SECANT CURVATURE UNDER FORCE ERRORS: COMMENTS IN THE MARGIN

The line in question. A geometry step s, of length s = |s|, joins two structures, and y is the difference of their computed gradients, end minus start. Each computed gradient differs from the true one by a vector of norm at most ε. If every Hessian eigenvalue on the segment is at least l_min > 0, then

  s·y ≥ l_min s² − 2εs,

so s·y > 0 is guaranteed for s > 2ε/l_min. The secant curvature is k = s·y/s².

[1] Beside "2ε": where the two comes from
The true gradients contribute s² times the mean curvature along the segment, which is at least l_min s². The errors e₀ and e₁ contribute s·(e₁ − e₀) ≥ −2εs. Equality holds for a quadratic energy, a step along its softest mode, e₀ = +εs/s and e₁ = −εs/s, with the vector s in the numerators. The threshold therefore cannot be lowered under these premises.

In linear-scaling DFT, e is the difference between the force error vectors of truncated and untruncated density matrices, up to sign: it is the truncated gradient minus the untruncated one at the same structure.

[2] Beside "l_min > 0": translations
The energy of a periodic solid does not change under uniform translation, so its full Hessian has zero eigenvalues. Here l_min is the smallest curvature among steps orthogonal to translations. Projecting translations out of e cannot increase its norm, so ε may stay.

[3] Beside "for s > 2ε/l_min": smooth errors
Suppose also that |e₁ − e₀| ≤ Ks. The noise in k is then at most the smaller of 2ε/s and K, with the crossover at s = 2ε/K. For K < l_min, s·y is positive at every nonzero s. A density-matrix element dropped abruptly at a distance cutoff can make e jump; across such a jump no finite K holds for arbitrarily short steps.

[4] Beside "secant curvature": curvature where?
Let l > 0 now be the curvature at the start, along the step, and let f > 0 bound the magnitude of the third derivative along the segment. Averaging the curvature change, at most ft at distance t, gives

  |k − l| ≤ B(s) = 2ε/s + fs/2.

From B′(s) = −2ε/s² + f/2 = 0 follow

  s_opt = 2√(ε/f),  B_min = 2√(εf).

Since B″ = 4ε/s³ > 0, this is the minimum. With r = s/s_opt,

  short steps: B = (2ε/s)(1 + r²),
  long steps: B = (fs/2)(1 + 1/r²).

The terms cross at r = 1. Since B/B_min = (r + 1/r)/2, the bound has doubled at r = 2 ± √3.

[5] Beside the symbols: one group decides
The dimensions are energy/length for ε, energy/length² for l and energy/length³ for f. The four quantities ε, l, f and s form two independent groups, q = εf/l² and σ = sf/l, and

  B/l = 2q/σ + σ/2.

Demanding B ≤ τl, with 0 < τ ≤ 1, gives σ² − 2τσ + 4q ≤ 0. Hence

  s± = (l/f)[τ ± √(τ² − 4q)],  provided q ≤ τ²/4.

The shortest step for relative accuracy τ is s₋. Positivity corresponds to τ = 1 with strict inequality, so it is guaranteed between the two ends. The upper end appears because l is now known at the start alone, whereas l_min held along the whole segment.

[6] Beside "small" and "large": each parameter in turn
For τ = 1 and small q,

  s₋ = (2ε/l)(1 + q + …),
  s₊ = (2l/f)(1 − q − …).

Small ε: s₋ falls as ε, s_opt as √ε, and their ratio s_opt/s₋ tends to 1/√q.
Large ε: the window closes at ε = l²/(4f), where both ends meet at l/f.
Large l: s₋ approaches 2ε/l, while s_opt stays put.
Small l: the window closes at l = 2√(εf).
Large f: it closes at f = l²/(4ε).
Small f: s₋ approaches 2ε/l and s_opt grows as 1/√f, until the next derivative enters.

The product s₋s₊ is 4ε/f, so s_opt is the geometric mean of the window's ends.

[7] Beside "f → 0": the optimum stays finite
Let f now be the magnitude of the third derivative at the start, and let j > 0 bound the fourth along the segment. The averaged bias gains js²/6, and the optimum obeys 2ε/s² = f/2 + js/3. Linearising about each limit gives

  small j: s = s_opt[1 − js_opt/(3f) + …],
  small f: s = s_j[1 − f/(2js_j) + …],  s_j = (6ε/j)^(1/3).

The leading forms cross at ε = 9f³/(16j²), where both equal 3f/(2j).

[8] Beside "|s|": what happens in a large cell
Take a model of liquid-quenched SiO₂ with 3000 atoms and 3N independent coordinates, each held by its own potential, which also pins translations. Each has curvature l₁ and third derivative c at the start. Each gradient component has an error of at most η.

A step that moves m coordinates by the same distance u has s = √m u. Along it, the error is at most √m η, the curvature is l₁ and the third derivative is c/√m. Thus q = ηc/l₁² does not contain m. Every length in [5] grows as √m, and the displacement per coordinate stays fixed.

The assumed values are η = 1 meV/Å, l₁ = 0.5 eV/Å² and c = 5 eV/Å³. They give q = 0.0200 and these displacements per coordinate:

  2η/l₁, without anharmonicity: 0.00400 Å
  lower end for positivity: 0.00408 Å
  lower end for τ = 0.5: 0.00877 Å
  optimum: 0.0283 Å
  upper end for positivity: 0.196 Å

At the optimum, B/l₁ = 0.283. If all 3N coordinates move, the optimal |s| is 2.68 Å. The positivity window closes at η = 12.5 meV/Å.

Force noise dominates the bound B/l₁ at short displacements, anharmonicity at long ones. The two terms, 2η/(l₁u) and cu/(2l₁), and their sum are plotted against the displacement u per coordinate, with η = 1 meV/Å, l₁ = 0.5 eV/Å² and c = 5 eV/Å³ held fixed. The sum is smallest where the terms cross, and positivity is guaranteed where it lies below 1; the stricter limit τ = 0.5 leaves a narrower window.

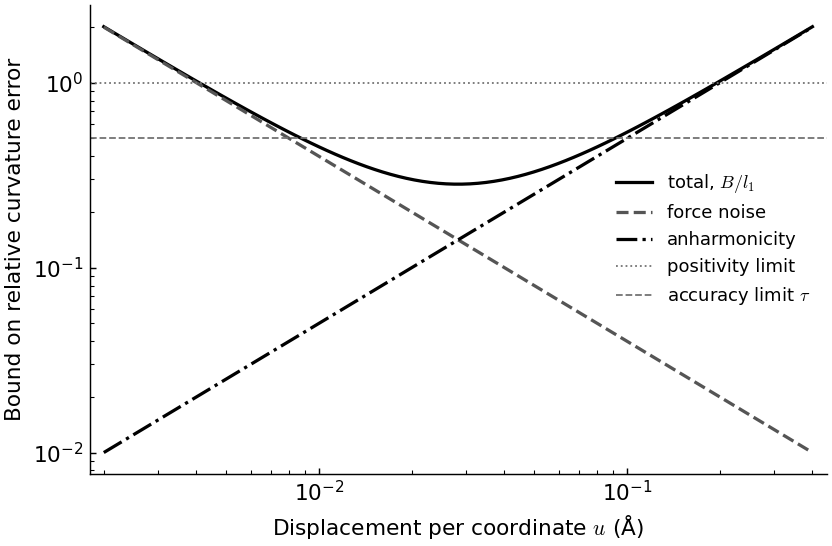

If a fourth derivative bounded by an assumed 20 eV/Å⁴ per coordinate is added, the crossover of [7] lies at η = 176 meV/Å. The assumed η is below it, on the cubic side.

[9] Beside "line search": energy noise
Let each computed energy have an error of at most δ, so a difference has an error of at most 2δ. On a line with initial slope −γ and constant curvature l, the greatest drop is γ²/(2l). No step has a drop whose computed sign is guaranteed once

  γ ≤ γ_b = 2√(lδ).

For steepest descent, γ = |g|. If Δ denotes the error bound of the difference itself, then Δ = 2δ and the same threshold reads √(2lΔ).

A small third derivative a along the descent direction changes the greatest drop to [γ²/(2l)][1 − aγ/(3l²) + …]. The threshold becomes γ_b[1 + aγ_b/(6l²) + …], so a > 0 raises it.

[10] Beside "blind": forces may still see
Let the energy error bound grow with the cell, δ = Nδ₁, with an assumed δ₁ = 0.0001 meV per atom. Then γ_b = 24.5 meV/Å for l = l₁. For descent along one coordinate with a = c, the first correction is a fraction 0.0816 of this threshold.

Now spread the gradient equally over m coordinates, with magnitude p on each. In the harmonic model, the energy drop at the line minimum has a guaranteed sign for p > 2√(l₁δ/m). The computed slope has one for p > η. The two thresholds cross at

  m* = 4l₁δ/η² = 600,

a fraction 4l₁δ₁/(3η²) = 0.0667 of all coordinates, independent of N. For m < m*, there is an interval of p in which the forces guarantee the sign of descent and the energies do not. For m > m*, the roles are exchanged. A relaxation confined to a fixed number of coordinates therefore enters the first regime as the cell grows.